# Numerical dispersion of a square finite-difference grid

## 1. Premises and conventions

I want the phase error that a square grid gives to a plane wave in a uniform part of a grating model. The grating lines run along $z$, the structure is periodic in $x$, and $y$ points down into the substrate. I take:

- a uniform, isotropic, lossless, nonmagnetic medium with real refractive index $n$;
- a field $\mathbf E=\hat{\mathbf z}\,u(x,y)\,e^{-i\omega t}$, polarised along the lines and independent of $z$;
- a square grid with nodes $(x,y)=(lh,jh)$, where $l$ and $j$ are integers and $h$ is the cell size.

With vacuum wavelength $\lambda$, Maxwell's equations give $\nabla\times\nabla\times\mathbf E=k^2\mathbf E$ with $k=2\pi n/\lambda$. The divergence of $\mathbf E$ is $\partial_z u=0$, so the double curl reduces to $-\nabla^2\mathbf E$, and

$$
\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial y^2}+k^2u=0 .
$$

A plane wave $e^{i(\kappa_xx+\kappa_yy)}$ solves this equation when $\kappa_x^2+\kappa_y^2=k^2$. Its wavenumber is $k$ in every direction.

I replace each second derivative by its central difference. This gives the five-point scheme

$$
\frac{u_{l+1,j}+u_{l-1,j}+u_{l,j+1}+u_{l,j-1}-4u_{l,j}}{h^2}+k^2u_{l,j}=0 .
$$

## 2. A plane wave on the grid

I insert $u_{l,j}=e^{i(K_xlh+K_yjh)}$. A step of one cell in $x$ multiplies the field by $e^{\pm iK_xh}$, so the $x$ difference contributes the factor

$$
e^{iK_xh}+e^{-iK_xh}-2=2\cos(K_xh)-2=-4\sin^2\frac{K_xh}{2}.
$$

The $y$ difference gives the same factor with $K_y$. Since $u_{l,j}$ is nowhere zero, I can divide by it:

$$
\frac{4}{h^2}\left(\sin^2\frac{K_xh}{2}+\sin^2\frac{K_yh}{2}\right)=k^2 .
$$

This is the dispersion relation of the scheme, with no expansion made so far.

I write $K_x=K\cos a$ and $K_y=K\sin a$, where $a$ is the angle between the wave vector and the $x$ axis. The relation is unchanged under reflection in either axis, so I may take $0\le a\le\pi/2$. With the dimensionless quantities $p=kh$ and $q=Kh$ it becomes

$$
p^2=G(q),\qquad G(q)=4\sin^2\frac{q\cos a}{2}+4\sin^2\frac{q\sin a}{2}.
$$

## 3. Which root, and the sign of the error

Before expanding, I check that the root I want exists and is unique. The derivative is

$$
G'(q)=2\cos a\,\sin(q\cos a)+2\sin a\,\sin(q\sin a).
$$

For $0<q<\pi$ both sine arguments lie in $[0,\pi)$, so neither term is negative, and at least one is positive. Hence $G$ increases strictly from $G(0)=0$.

At the upper end I use the concavity of the sine, which gives $\sin(\pi v/2)\ge v$ for $0\le v\le1$. Then

$$
G(\pi)\ge4(\cos^2a+\sin^2a)=4 .
$$

For every $0<p<2$ there is therefore one root $q$ in $(0,\pi)$. I define $k_{\rm num}=q/h$ from this root.

The sign follows without a series. Since $|\sin v|<|v|$ for real $v\ne0$,

$$
p^2=G(q)<q^2\cos^2a+q^2\sin^2a=q^2 .
$$

So $k_{\rm num}>k$: the grid wave has a shorter wavelength than the continuum wave, and it gains too much phase per unit length.

## 4. Expansion for a small cell

From $4\sin^2(v/2)=2-2\cos v$ I have

$$
4\sin^2\frac v2=v^2-\frac{v^4}{12}+\frac{v^6}{360}+O(v^8).
$$

I define the two direction factors

$$
A=\cos^4a+\sin^4a,\qquad B=\cos^6a+\sin^6a .
$$

Adding the $x$ and $y$ parts gives

$$
p^2=q^2-\frac{A}{12}q^4+\frac{B}{360}q^6+O(q^8).
$$

The right side is $q^2$ times an analytic function of $q^2$ that equals 1 at $q=0$. Its positive square root $p(q)$ is thus an odd analytic function near zero, with slope 1. By the inverse function theorem $q(p)$ is also odd and analytic there, which justifies inverting the series term by term.

To lowest order $q^2=p^2+O(p^4)$, hence $q^4=p^4+O(p^6)$. Putting this into the series, I get

$$
q^2=p^2+\frac{A}{12}p^4+O(p^6).
$$

The square root follows from $\sqrt{1+\epsilon}=1+\epsilon/2+O(\epsilon^2)$:

$$
q=p\left[1+\frac{A}{24}p^2+O(p^4)\right].
$$

Dividing by $h$ gives the result:

$$
\boxed{k_{\rm num}=k\left[1+\frac{(kh)^2}{24}\left(\cos^4a+\sin^4a\right)+O\big((kh)^4\big)\right]}
$$

## 5. The next term

I carry the inversion one order further to see what the leading term leaves out. Now $q^4=p^4+Ap^6/6+O(p^8)$, so

$$
q^2=p^2+\frac{A}{12}p^4+\left(\frac{A^2}{72}-\frac{B}{360}\right)p^6+O(p^8).
$$

In the square root, half of the new coefficient combines with $-\frac18(A/12)^2$:

$$
\frac{k_{\rm num}}{k}=1+\frac{A}{24}p^2+\left(\frac78\Big(\frac{A}{12}\Big)^2-\frac{B}{720}\right)p^4+O(p^6).
$$

Two directions give closed forms that I can compare with this series. Along a grid axis one sine vanishes, and

$$
k_{\rm num}=\frac2h\arcsin\frac{kh}{2}.
$$

Along a diagonal the two sines are equal, and

$$
k_{\rm num}=\frac{2\sqrt2}{h}\arcsin\frac{kh}{2\sqrt2}.
$$

With $\arcsin v=v+v^3/6+O(v^5)$, their leading relative errors are $(kh)^2/24$ and $(kh)^2/48$. These match $A=1$ on the axis and $A=1/2$ on the diagonal.

The comparison of the closed forms with their leading terms is plotted as the relative error $k_{\rm num}/k-1$ against $kh$, with the direction held at $a=0$ (axis) or $a=\pi/4$ (diagonal). In each direction the two curves merge at small $kh$, and the leading term falls increasingly below the closed form as $kh$ grows. At $kh=$ 1.5 the error along the axis is 13.1 %, while the leading term gives 9.38 %; the gap along the diagonal is smaller.

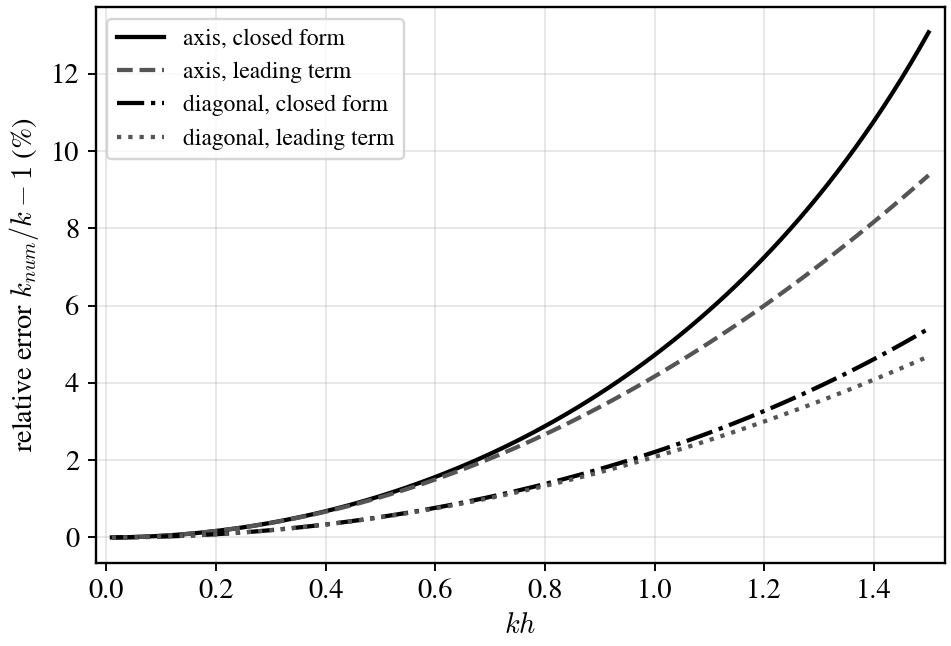

## 6. Dependence on direction

Since $\cos^4a+\sin^4a=1-2\sin^2a\cos^2a$, I can write

$$
A=\frac{3+\cos4a}{4},\qquad \frac12\le A\le1 .
$$

The leading error is largest along the axes and half as large along the diagonals. A single change of $k$ in the scheme therefore cannot cancel the leading error in all directions: it would shift every direction by the same relative amount, whereas $A$ varies with $a$.

## 7. Phase error along a path

I give a grid wave and a continuum wave the same direction $a$ and the same phase at the origin. At a node with position $\mathbf r$, let $s=x\cos a+y\sin a$ be the distance travelled along the wave vector. The phases are $k_{\rm num}s$ and $ks$, so the phase error is

$$
\Delta\phi=(k_{\rm num}-k)s=\frac{k^3h^2s}{24}\left(\cos^4a+\sin^4a\right)+O(k^5h^4s).
$$

The factor $k_{\rm num}-k$ does not depend on $s$. The phase error thus grows linearly with path length, and this holds before any expansion in $h$.

It helps to count in wavelengths. Let $N=2\pi/(kh)$ be the number of cells per wavelength in the medium, and let the path be $M$ such wavelengths long. Then, to leading order,

$$
\Delta\phi=\frac{\pi^3MA}{3N^2}.
$$

If I want the same phase error on a longer path in the same direction, $N$ must grow as $\sqrt M$. A fixed number of cells per wavelength does not fix the phase error.

## 8. A diffraction order of a grating

In a grating calculation the period fixes $\kappa_x$, and for $\kappa_x\neq0$ the grid wave cannot keep the direction $a$ exactly. I need to check that the phase formula survives this change of condition.

Let the period be $\Lambda=Ph$ with integer $P$, and let the light arrive at normal incidence. Periodicity then requires $\kappa_x=2\pi m/\Lambda$ for order $m$, both in the continuum and on the grid. Below the grooves the substrate is uniform across the whole period, so each order is a plane wave there. For a propagating order I set

$$
\cos a=\frac{|\kappa_x|}{k}=\frac{|m|\lambda}{n\Lambda}<1,\qquad \kappa_y=k\sin a>0 .
$$

On the grid the vertical component $K_y$ obeys

$$
\sin^2\frac{K_yh}{2}=\left(\frac{kh}{2}\right)^2-\sin^2\frac{\kappa_xh}{2}.
$$

For $kh<2$ the right side is less than 1. It is also positive, because $\sin^2(\kappa_xh/2)\le(\kappa_xh/2)^2<(kh/2)^2$. There is then one root with $0<K_yh<\pi$, and $K_y\to\kappa_y$ as $h\to0$ at fixed $\kappa_x$ and $k$.

Expanding both sines gives

$$
K_y^2-\frac{h^2K_y^4}{12}=k^2-\kappa_x^2+\frac{h^2\kappa_x^4}{12}+O(h^4).
$$

In the term that already carries $h^2$ I may replace $K_y$ by $\kappa_y$. With $k^2-\kappa_x^2=\kappa_y^2$ and $\kappa_x^4+\kappa_y^4=k^4A$,

$$
K_y^2=\kappa_y^2+\frac{h^2k^4A}{12}+O(h^4),\qquad
K_y-\kappa_y=\frac{h^2k^3A}{24\sin a}+O(h^4).
$$

The horizontal phase has no error, since $\kappa_x$ is shared. Over a depth $t$ the phase error is

$$
\Delta\phi_m=(K_y-\kappa_y)t=\frac{k^3h^2A}{24}\,\frac{t}{\sin a}+O(h^4).
$$

The length $t/\sin a$ is the oblique path through the depth $t$. The formula of section 7 is recovered to leading order, with $s=t/\sin a$.

## 9. Numerical illustration: silicon grating at 633 nm

I model the silicon as lossless, with an assumed real index $n=$ 3.9. The phases below belong to this model. The cell is 5 nm, the period 400 nm, and I follow two transmitted orders through 1000 nm of uniform substrate. That is 80 cells across and 200 cells down.

In the medium $kh=$ 0.194, which satisfies $kh<2$, and there are 32.5 cells per wavelength. Order 0 travels along the $y$ axis, with $A=1$. Order 1 travels at $a=$ 66.1° to the $x$ axis, with $A=$ 0.725.

| Order | Leading formula for $\Delta\phi_m$ | Root of the grid relation |
|---|---|---|
| 0 | 3.46° | 3.48° |
| 1 | 2.75° | 2.76° |

For both orders the leading formula agrees with the root to within 1 %. Order 1 has the longer path but the smaller phase error, because its smaller $A$ outweighs the factor $1/\sin a$. The grid therefore also shifts the relative phase of the two orders, by 0.721° over this depth.